# Quadrupolar ion deformation and the assumption of fixed $C_{44}$

## Model

Take a static rocksalt crystal at zero pressure, with nearest-neighbour distance $r_0$, volume $2r_0^3$ per ion pair and point charges $\pm Ze$. Each anion repels six rigid cations with bond energy $\phi(r-\delta)$. Its radius along the unit bond vector $\mathbf n$ shifts by

$$\delta=s+\mathbf n\cdot K\,\mathbf n .$$

Here $s$ is spherical breathing, and the symmetric traceless tensor $K$, with diagonal elements $\kappa_i$, is the quadrupolar deformation. Neither changes the electrostatic energy. With $\phi'$ and $\phi''$ taken at $r_0$, deformation costs

$$6\phi's+\tfrac12G_0s^2+\tfrac12G_2\,\mathrm{tr}K^2 ,$$

where $G_0,G_2>0$ and the linear term makes $s=0$ the equilibrium. We keep energies to second order in strain.

With the shape frozen, forces are central and every ion occupies an inversion centre, so the Cauchy relation $C_{12}=C_{44}$ holds.

## Where the assumption enters

**The assumption is that $K$ stays diagonal in the cube axes.** Normal strains $u_i$, with mean $\bar u$, keep the bonds on those axes. The quadratic repulsion and deformation energy per pair is

$$U=\phi''\sum_i(r_0u_i-s-\kappa_i)^2+\tfrac12G_0s^2+\tfrac12G_2\sum_i\kappa_i^2 .$$

Its minimum lies at

$$s=\frac{6\phi''r_0\bar u}{G_0+6\phi''},\qquad \kappa_i=\frac{2\phi''r_0(u_i-\bar u)}{G_2+2\phi''}.$$

Compare $U/2r_0^3$ with the elastic energy density $\tfrac92B\bar u^2+\tfrac12(C_{11}-C_{12})\sum_i(u_i-\bar u)^2$. Relaxation lowers the bulk modulus $B$ by $D_0$ and $C_{11}-C_{12}$ by $D_2$:

$$D_0=\frac{2\phi''^2}{r_0(G_0+6\phi'')},\qquad D_2=\frac{2\phi''^2}{r_0(G_2+2\phi'')}.$$

Since $C_{12}=B-(C_{11}-C_{12})/3$, the quadrupole raises $C_{12}$ by $D_2/3$.

Shear changes neither bond lengths nor the projection of a diagonal $K$ at first order in strain, so $C_{44}$ stays fixed. This step uses the assumption.

## Dropping the assumption

Apply the shear $u_{xy}=u_{yx}=\gamma/2$ and allow $K_{xy}\neq0$. The bond along $x$ turns towards $(1,\gamma/2,0)$, so its $\delta$ gains $K_{xy}\gamma$. All four bonds in the $xy$ plane gain the same amount, adding

$$\Delta U=-4\phi'K_{xy}\gamma+G_2K_{xy}^2 .$$

The minimum, at $K_{xy}=2\phi'\gamma/G_2$, is $-4\phi'^2\gamma^2/G_2$. Dividing by $2r_0^3$ and comparing with $\tfrac12C_{44}\gamma^2$ shows that $C_{44}$ falls by

$$D_4=\frac{4\phi'^2}{G_2r_0^3}.$$

The Cauchy violation becomes

$$C_{12}-C_{44}=\frac{D_2}{3}+D_4-D_0 .$$

The correction reinforces the positive quadrupolar term and opposes breathing. For Born–Mayer repulsion, $\phi\propto e^{-r/\rho}$, we have $\phi'=-\rho\phi''$, and its relative size is

$$\eta=\frac{D_4}{D_2/3}=6\left(\frac{\rho}{r_0}\right)^2\left(1+\frac{2\phi''}{G_2}\right).$$

Stiffening the ion therefore reduces $\eta$ towards $6(\rho/r_0)^2$, not towards zero.

## Size in a model of MgO

Assume $Z$ = 2, $r_0$ = 2.1 Å, $\rho$ = 0.25 Å and $G_2$ = 200 eV/Å². With the Madelung constant $M$ = 1.7476, zero pressure requires

$$6\phi'=-\frac{MZ^2e^2}{4\pi\varepsilon_0r_0^2}.$$

Hence $\phi'$ = −3.80 eV/Å and $\phi''$ = 15.2 eV/Å².

Compiled values for MgO (Råsander 2015) are $C_{12}$ = 95 GPa and $C_{44}$ = 157 GPa. Their difference, −62 GPa, is negative, so breathing must outweigh both quadrupolar terms in the model. Matching this difference fixes $D_0$ and thus $G_0$:

| Quantity | Diagonal $K$ | Full $K$ |
|---|---|---|
| Quadrupolar part of $C_{12}-C_{44}$ (GPa) | 51.1 | 56.1 |
| Required $D_0$ (GPa) | 113 | 118 |
| Required $G_0$ (eV/Å²) | 221 | 208 |

For these assumed parameters, freeing $K$ lowers $C_{44}$ by 5.0 GPa. This adds 9.8% to the quadrupolar Cauchy violation, against a stiff-ion limit of 8.5%, and lowers the fitted breathing stiffness by 6.0%.

The relative correction $\eta$ falls as the ion stiffens, but levels off at 8.5% instead of reaching the zero that a diagonal $K$ implies. It is plotted against $G_2$ at fixed $Z$ = 2, $r_0$ = 2.1 Å and $\rho$ = 0.25 Å. The assumed $G_2$ = 200 eV/Å² already lies near the plateau, and the ion would have to soften to $G_2=2\phi''$ = 30 eV/Å² for $\eta$ to reach twice its limit.

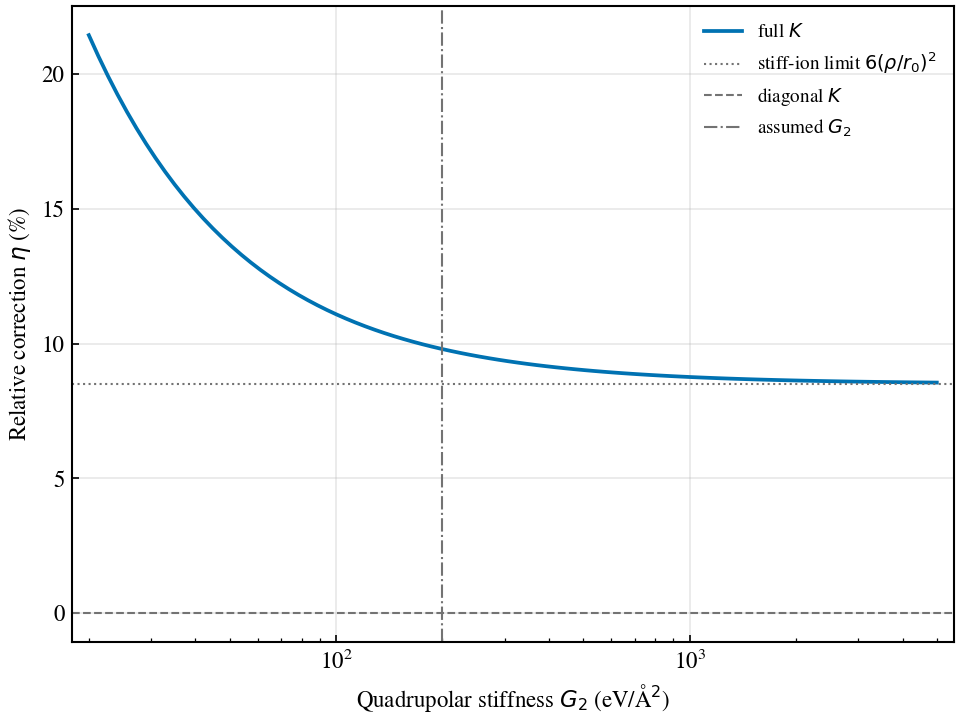

